**Examiner:** We want the first-order coefficient $c$ in the contact pair density of the uniform electron gas, $g(0)=\tfrac12(1-c\,r_s+\dots)$, with $r_s$ the density parameter. Two opposite-spin electrons exchange momentum $q$ at kinetic cost $\Delta E$, and each process is weighted by $1/(q^2\Delta E)$. What does the pale region in (a) mean?

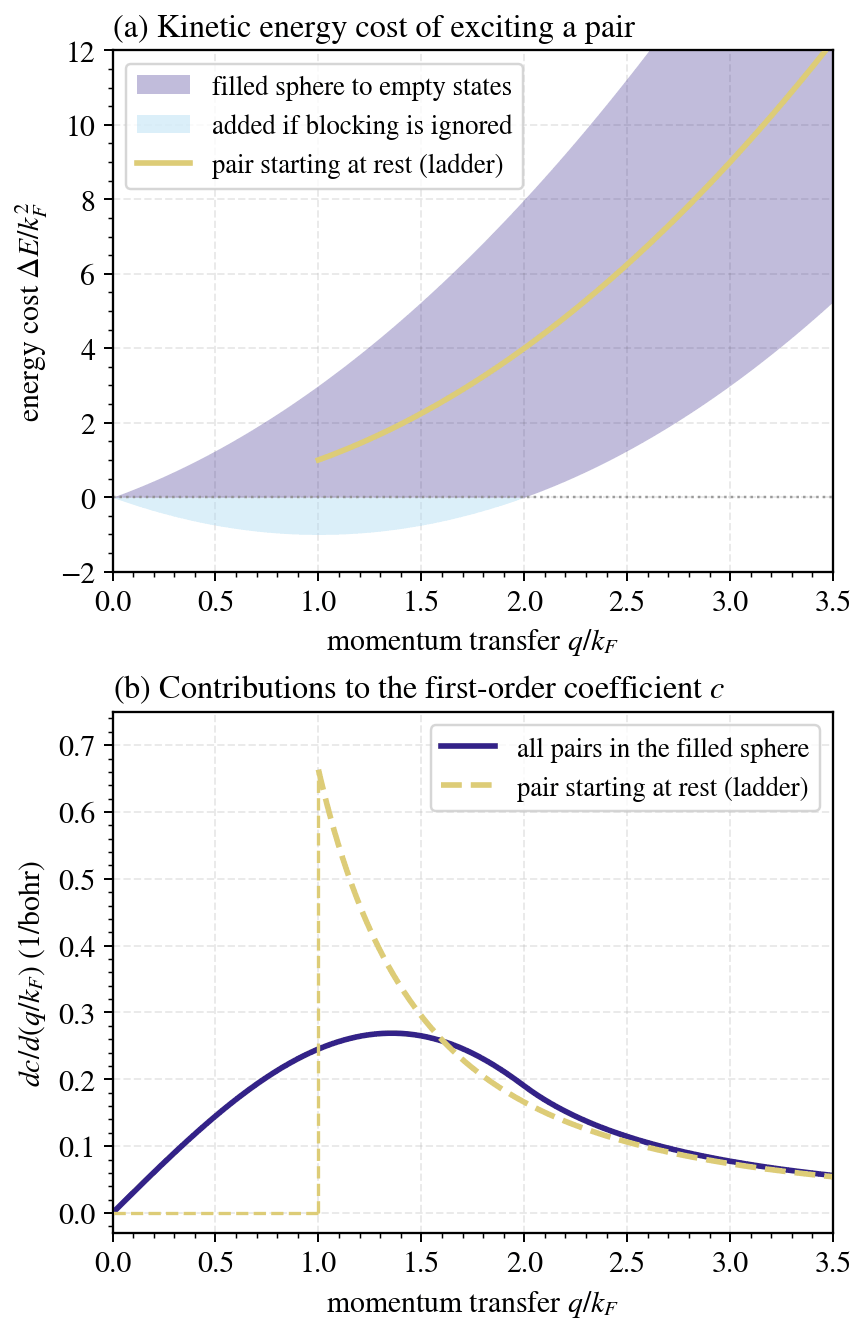

**Student:** Without Pauli blocking, electrons may drop into occupied states and release energy. To restore blocking, I discard everything below the dotted line.

**Examiner:** Then why does the yellow line have a left end?

**Student:** It follows a pair starting at rest. Further left, the final momenta lie inside the Fermi sphere, so those states are occupied. But the line continued leftwards would still have positive cost, inside the dark band. So my cut fails: forbidden processes hide there too. Occupation decides, not the sign of $\Delta E$.

**Examiner:** Take one, at $q=0.5\,k_F$.

**Student:** From rest it costs $0.25\,k_F^2$. The reverse process, two electrons falling to rest, has $-0.25\,k_F^2$ and lies in the pale region. Same $q$, opposite $\Delta E$: the weights cancel.

**Examiner:** For every blocked process?

**Student:** Only if both final states are occupied. Then the reverse also starts inside the sphere, and the sum vanishes as a principal value. With one final state occupied, the reverse would start with an electron outside. It has no partner in the sum, so that term must be subtracted explicitly.

**Examiner:** Where does blocking stop mattering?

**Student:** Where the pale region closes on the right. From there on, a Fermi sphere shifted by $q$ no longer overlaps the original.

**Examiner:** Yet in (b) the solid curve is still above the dashed one there.

**Student:** That is the initial motion. In (a) the yellow line runs midway between the band's edges, and without blocking the costs spread symmetrically about it. Cheap pairs gain more weight in $1/\Delta E$ than expensive ones lose, so the average exceeds the value for a pair at rest.